# Viscoelastic memory and the onset of shear waves in a liquid

**1. The system and the variable.** Take $N$ identical, rigid, classical molecules of mass $m$ in a periodic box of volume $V$. They form an isotropic liquid at rest, in canonical equilibrium at temperature $T$, with number density $n=N/V$ and mass density $\rho=mn$. The Hamiltonian is invariant under translations and under time reversal. The forces are short-ranged and pairwise: molecule $l$ exerts on molecule $j$ a net force $\mathbf F_{jl}=-\mathbf F_{lj}$ that depends on positions and orientations and not on momenta.

Let $\mathbf r_j$ and $\mathbf p_j$ be the centre-of-mass position and momentum of molecule $j$. Put the wave vector along $z$, with $k>0$ compatible with the box, and take the box large enough for $k$ to be treated as continuous. The transverse momentum current is

$$g=\sum_j p_{jx}\,e^{ikz_j}.$$

By isotropy, the choice of $x$ among the transverse directions does not matter.

For phase-space functions define the scalar product $(A,B)=\langle AB^*\rangle$, where the brackets denote the equilibrium average. The Cartesian momenta are independent Gaussian variables of variance $mk_BT$, independent also of the configuration. The terms with $j\ne l$ in $\langle gg^*\rangle$ therefore vanish, and $(g,g)=Nmk_BT$. The quantity to be found is

$$C(t)=\frac{(g(t),g)}{(g,g)},\qquad C(0)=1 .$$

Stationarity gives $C(-t)=C(t)^*$. Time reversal changes the sign of both factors $g$ and gives $C(-t)=C(t)$. Hence $C$ is real and even.

**2. Why an equilibrium correlation describes a shear flow.** At $t=0$ shift the mean $x$ velocity of the molecules at height $z$ by $u_0\cos kz$. To first order in $u_0$, this multiplies the Maxwell distribution by

$$1+\frac{u_0}{k_BT}\sum_j p_{jx}\cos kz_j=1+\frac{u_0}{2k_BT}\,(g+g^*).$$

Translation invariance makes $\langle g(t)\,g\rangle$ vanish, since that product carries the wave number $2k$. The mean of $g(t)$ in the shifted ensemble is then $\tfrac12Nmu_0\,C(t)$. By the same invariance, no wave numbers other than $\pm k$ are excited at this order. The mean flow is consequently

$$u_x(z,t)=u_0\,C(t)\cos kz. \tag{1}$$

An oscillating $C$ thus describes a standing shear wave, and a monotonic $C$ a shear flow that dies away without reversing.

**3. Where the factor $k^2$ will come from.** Write the equations of motion as $\dot A=DA$, with $D$ the Liouville operator. Stationarity means $\langle D(AB^*)\rangle=0$, so that $(DA,B)=-(A,DB)$. Differentiating $g$, and collecting the forces in pairs by Newton's third law, gives

$$Dg=ik\,\sigma,\qquad 
\sigma=\sum_j\frac{p_{jx}p_{jz}}{m}\,e^{ikz_j}+\frac12\sum_{j\ne l}F_{jl,x}\,\frac{e^{ikz_j}-e^{ikz_l}}{ik}. \tag{2}$$

Here $\sigma$ is the flux of $x$ momentum along $z$. As $k\to0$, the last fraction tends to the $z$ separation of the pair, so $\sigma$ stays finite. The explicit factor $k$ in $Dg$ expresses the conservation of momentum. Under reversal of all momenta $\sigma$ is even and $g$ is odd, and therefore $(Dg,g)=0$.

**4. The projection, written out.** Define $PA=g\,(A,g)/(g,g)$ and $Q=1-P$. Split the evolving current into its part along $g$ and a remainder:

$$g(t)=C(t)\,g+r(t),\qquad r(t)=Qg(t),\qquad r(0)=0 .$$

Insert this into $\dot g(t)=Dg(t)$. Taking the scalar product with $g$, and using $(Dg,g)=0$ and $(Dr,g)=-(r,Dg)$, gives

$$\dot C(t)=-\frac{(r(t),Dg)}{(g,g)} .$$

Applying $Q$ instead, and using $QDg=Dg$ and $Qr=r$, gives

$$\dot r=QDQ\,r+C(t)\,Dg .$$

This is a linear equation with a source and with zero initial value. Its solution is

$$r(t)=\int_0^t e^{QDQ\,(t-t')}\,Dg\;C(t')\,dt' .$$

Substitution into the equation for $\dot C$ eliminates the remainder and yields the Mori memory equation

$$\dot C(t)=-\int_0^tK(t-t')\,C(t')\,dt',\qquad K(t)=\frac{(e^{QDQ\,t}Dg,\,Dg)}{(g,g)}. \tag{3}$$

No approximation has entered (3). Each of the two factors $Dg$ supplies one power of $k$ through (2), and $Nm=\rho V$. Thus

$$K(t)=\frac{k^2}{\rho}\,G(k,t),\qquad G(k,t)=\frac{(e^{QDQ\,t}\sigma,\,\sigma)}{Vk_BT}. \tag{4}$$

The function $G$ has the dimension of a modulus. It is the autocorrelation of the momentum flux under the projected evolution $e^{QDQ\,t}$.

**5. A bound on the initial value.** At $t=0$ the projected evolution drops out, and $G(k,0)=\langle|\sigma|^2\rangle/(Vk_BT)$ is a static average. The cross term between the two sums in (2) vanishes because $\langle p_{jx}p_{jz}\rangle=0$. The first sum contributes $N\langle p_x^2\rangle\langle p_z^2\rangle/m^2=N(k_BT)^2$ to $\langle|\sigma|^2\rangle$. The second contributes the mean of a squared magnitude, which cannot be negative. Hence

$$G(k,0)\ge nk_BT. \tag{5}$$

**6. The viscoelastic premise.** The model consists in assuming, for $t\ge0$,

$$G(k,t)=G_\infty\,e^{-t/\tau},$$

with positive constants $G_\infty$ and $\tau$ that do not depend on $k$. All that follows holds under this premise together with those of note 1. Define

$$c^2=\frac{G_\infty}{\rho},\qquad \eta=\int_0^\infty G\,dt=G_\infty\tau,\qquad q=ck\tau .$$

Then $\tau=\eta/G_\infty$, and the memory function is

$$K(t)=c^2k^2\,e^{-t/\tau}. \tag{6}$$

So far $G_\infty$ and $\eta$ are names. Notes 7 and 9 identify them as the elastic shear modulus and the shear viscosity.

**7. From memory to a damped oscillator.** Differentiate (3) with the kernel (6). The upper limit of the integral gives $-c^2k^2C$. The derivative of the kernel reproduces the integral with a factor $-1/\tau$, and so gives $-\dot C/\tau$. The result is

$$\ddot C+\frac{\dot C}{\tau}+c^2k^2\,C=0,\qquad C(0)=1,\quad \dot C(0)=0. \tag{7}$$

The second initial condition is fixed by (3), whose integral is empty at $t=0$. For $\tau\to\infty$ at fixed $G_\infty$ the solution is $\cos ckt$. The flow (1) then obeys $\rho\,\partial_t^2u_x=G_\infty\,\partial_z^2u_x$, the wave equation of an elastic solid with shear modulus $G_\infty$ and wave speed $c$.

With the Laplace transform $\tilde C(s)=\int_0^\infty e^{-st}C(t)\,dt$, equation (3) becomes $s\tilde C-1=-\tilde K\tilde C$, where $\tilde K=c^2k^2/(s+1/\tau)$. Therefore

$$\tilde C(s)=\frac{s+1/\tau}{s^2+s/\tau+c^2k^2},\qquad 
s_\pm=\frac{-1\pm\sqrt{1-4q^2}}{2\tau}. \tag{8}$$

The poles $s_\pm$ have sum $-1/\tau$ and product $c^2k^2$, so both lie in the left half-plane. They are real for $q\le\tfrac12$ and form a complex-conjugate pair when

$$\boxed{\,k>k_1=\frac{1}{2c\tau}=\frac{\sqrt{\rho G_\infty}}{2\eta}\,} \tag{9}$$

**8. Below $k_1$ the flow does not reverse.** Write $\lambda_1=-s_+$ and $\lambda_2=-s_-$, so that $0<\lambda_1<\lambda_2$. The initial conditions in (7) fix the two amplitudes:

$$C(t)=\frac{\lambda_2e^{-\lambda_1t}-\lambda_1e^{-\lambda_2t}}{\lambda_2-\lambda_1}. \tag{10}$$

The derivative is $-c^2k^2\,(e^{-\lambda_1t}-e^{-\lambda_2t})/(\lambda_2-\lambda_1)$, which is negative for $t>0$. Since $C$ tends to zero, it stays positive throughout. At $k=k_1$ the two rates merge, and (10) tends to $(1+t/2\tau)\,e^{-t/2\tau}$, again positive and decreasing.

**9. How viscous decay is recovered.** For small $q$, the expansion $\sqrt{1-4q^2}=1-2q^2-2q^4+O(q^6)$ and the identity $q^2/\tau=\eta k^2/\rho$ give

$$\boxed{\,\lambda_1=\frac{\eta k^2}{\rho}\left[1+q^2+O(q^4)\right]\,} \tag{11}$$

The fast rate $\lambda_2$ tends to $1/\tau$. Its amplitude in (10) is $-\lambda_1/(\lambda_2-\lambda_1)=-q^2+O(q^4)$. This term cancels the initial slope of the slow term, as $\dot C(0)=0$ requires, although its weight vanishes with $k$.

Letting $k\to0$ at fixed $k^2t$ leaves $C=\exp(-\eta k^2t/\rho)$. The flow (1) then satisfies $\rho\,\partial_tu_x=\eta\,\partial_z^2u_x$, the Navier–Stokes equation for a shear flow. This identifies $\eta$ as the shear viscosity.

The departure from the viscous rate can be bounded over the whole range $k\le k_1$. The pole condition can be rearranged as $\lambda_1=(\eta k^2/\rho)/(1-\lambda_1\tau)$, and $0<\lambda_1\tau\le\tfrac12$. Thus $\lambda_1$ exceeds $\eta k^2/\rho$ by a factor that reaches 2 at $k_1$.

**10. Above $k_1$ the flow oscillates.** Now $s_\pm=-\Gamma\pm i\omega_1$, with

$$\Gamma=\frac1{2\tau},\qquad \omega_1^2=c^2k^2-\frac1{4\tau^2},$$

and the solution of (7) is

$$C(t)=e^{-\Gamma t}\left(\cos\omega_1t+\frac{\Gamma}{\omega_1}\sin\omega_1t\right). \tag{12}$$

Inserted into (1), this is a sum of two damped shear waves that travel in opposite directions with phase speed $\omega_1/k$. The derivative of (12) is $-(c^2k^2/\omega_1)\,e^{-\Gamma t}\sin\omega_1t$. The first and deepest minimum therefore lies at $t=\pi/\omega_1$ and has the value

$$C_{\min}=-e^{-\pi\Gamma/\omega_1}. \tag{13}$$

As $k$ approaches $k_1$ from above, this minimum recedes to infinite time and its depth goes to zero.

**11. The spectrum and its own threshold.** Define $S(\omega)=\int_{-\infty}^{\infty}e^{i\omega t}C(t)\,dt$, with $\omega$ an angular frequency. Because $C$ is real, even and decaying, $S=2\,\mathrm{Re}\,\tilde C(-i\omega)$. Put $s=-i\omega$ in (8) and multiply numerator and denominator by the complex conjugate of the denominator. The real part of the new numerator is $(c^2k^2-\omega^2)/\tau+\omega^2/\tau=c^2k^2/\tau$, so

$$S(\omega)=\frac{2c^2k^2/\tau}{\Delta(\omega)},\qquad \Delta=(\omega^2-c^2k^2)^2+\frac{\omega^2}{\tau^2}. \tag{14}$$

The numerator does not depend on $\omega$, so the maxima of $S$ are the minima of $\Delta$. Completing the square in $\omega^2$ gives

$$\Delta=\left[\omega^2-\left(c^2k^2-\frac1{2\tau^2}\right)\right]^2+\frac1{\tau^2}\left(c^2k^2-\frac1{4\tau^2}\right).$$

If $c^2k^2\le1/(2\tau^2)$, then $\Delta$ increases with $\omega^2$, and $S$ has a single maximum at $\omega=0$. Otherwise the square bracket vanishes at a real, nonzero frequency, and $S$ peaks at $\pm\omega_p$:

$$\boxed{\,\omega_p^2=c^2k^2-\frac1{2\tau^2}\quad\text{for}\quad k>k_2=\frac1{\sqrt2\,c\tau}=\sqrt2\,k_1\,} \tag{15}$$

At the peak $\Delta=\omega_1^2/\tau^2$, while $\Delta(0)=c^4k^4$. The height of the peaks relative to the centre is thus

$$\frac{S(\omega_p)}{S(0)}=\frac{q^4}{q^2-\tfrac14}, \tag{16}$$

which starts from 1 at $k_2$.

**12. Why the two thresholds differ.** For $k>k_1$, factorising the denominator of (8) at its poles gives

$$\Delta=\left[(\omega-\omega_1)^2+\Gamma^2\right]\left[(\omega+\omega_1)^2+\Gamma^2\right].$$

The spectrum is proportional to a product of two Lorentzians of half-width $\Gamma$, centred at $\pm\omega_1$. In these variables (15) reads $\omega_p^2=\omega_1^2-\Gamma^2$. Complex poles require $\omega_1>0$, whereas separate peaks require $\omega_1>\Gamma$.

For $k_1<k<k_2$, therefore, $C(t)$ changes sign while the spectrum still has one central maximum. At $k_2$, where $\omega_1=\Gamma$, equation (13) gives a minimum of $-e^{-\pi}$, that is −0.0432.

The frequency $ck$ has a third meaning. Inverting the Fourier transform at $t=0$ and using (7) gives

$$\int_{-\infty}^{\infty}S\,\frac{d\omega}{2\pi}=1,\qquad \int_{-\infty}^{\infty}\omega^2S\,\frac{d\omega}{2\pi}=-\ddot C(0)=c^2k^2 .$$

So $ck$ is the root-mean-square frequency of the spectrum at every $k$. Above $k_2$ the three frequencies are ordered as $\omega_p<\omega_1<ck$, and their ratios tend to 1 as $q\to\infty$.

**13. Numerical illustration: a model of water at 300 K.** Take a molecular mass of 18 amu. Assume the round values $\rho$ = 1000 kg/m³, $\eta$ = 0.001 Pa s and $G_\infty$ = 2 GPa. These are parameters of a model liquid, and the results below belong to that model.

The bound (5) is $nk_BT$ = 0.139 GPa, which the assumed modulus exceeds. The definitions in note 6 give $c$ = 1.41 km/s and $\tau$ = 0.500 ps. By (9), the poles become complex at $k_1$ = 0.707 nm⁻¹, a wavelength $2\pi/k_1$ of 8.89 nm. By (15), the spectral peaks leave zero frequency at $k_2$ = 1 nm⁻¹, a wavelength of 6.28 nm. Every oscillating mode has the damping rate $\Gamma$ = 1 ps⁻¹. One wave number from each of the three ranges shows the progression.

- **Below $k_1$.** At $k$ = 0.2 nm⁻¹, $q$ = 0.141 and the decay is monotonic. The slow rate from (8) is $\lambda_1$ = 0.0408 ps⁻¹. It lies 2.1 % above the viscous rate $\eta k^2/\rho$ = 0.0400 ps⁻¹.

- **Between $k_1$ and $k_2$.** At $k$ = 0.85 nm⁻¹, $q$ = 0.601 and the correlation oscillates with $\omega_1$ = 0.667 ps⁻¹. Its deepest minimum is $C_{\min}$ = −0.0090, and the spectrum has its single maximum at $\omega=0$.

- **Above $k_2$.** At $k$ = 2 nm⁻¹, $q$ = 1.41 and $C_{\min}$ = −0.305. The three frequencies are $\omega_p$ = 2.45 ps⁻¹, $\omega_1$ = 2.65 ps⁻¹ and $ck$ = 2.83 ps⁻¹. By (16), the shear-wave peaks are 2.29 times as high as the spectrum at zero frequency.

The wave number $k$ runs through all three ranges in the plot of $ck$, $\omega_1$ and $\omega_p$, with $c$ = 1.41 km/s and $\tau$ = 0.500 ps held fixed and each of the last two frequencies drawn as zero below its threshold. The oscillation frequency $\omega_1$ leaves zero at $k_1$, but the spectral maximum stays at $\omega=0$ until $k_2$, where $\omega_1$ crosses the damping rate $\Gamma$. At larger $k$ both frequencies approach the elastic line $ck$ from below.

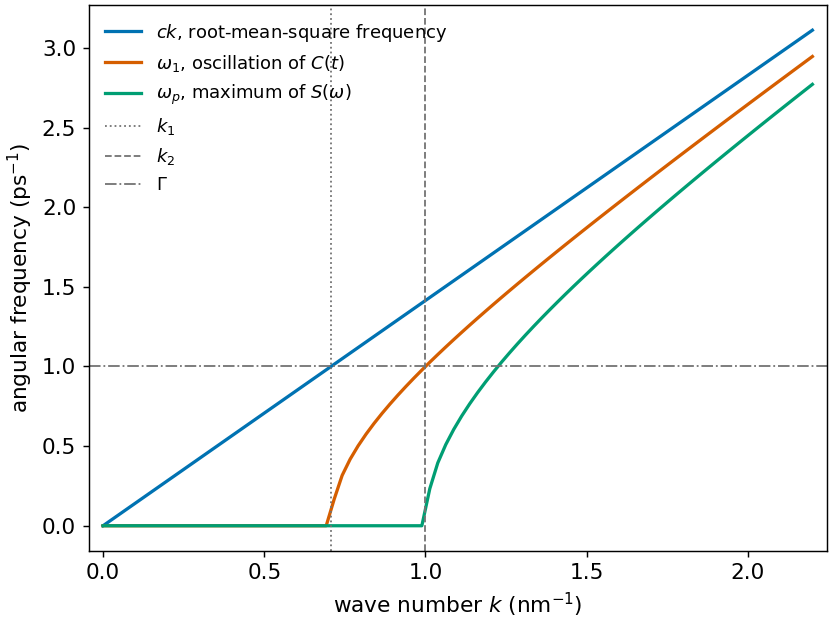

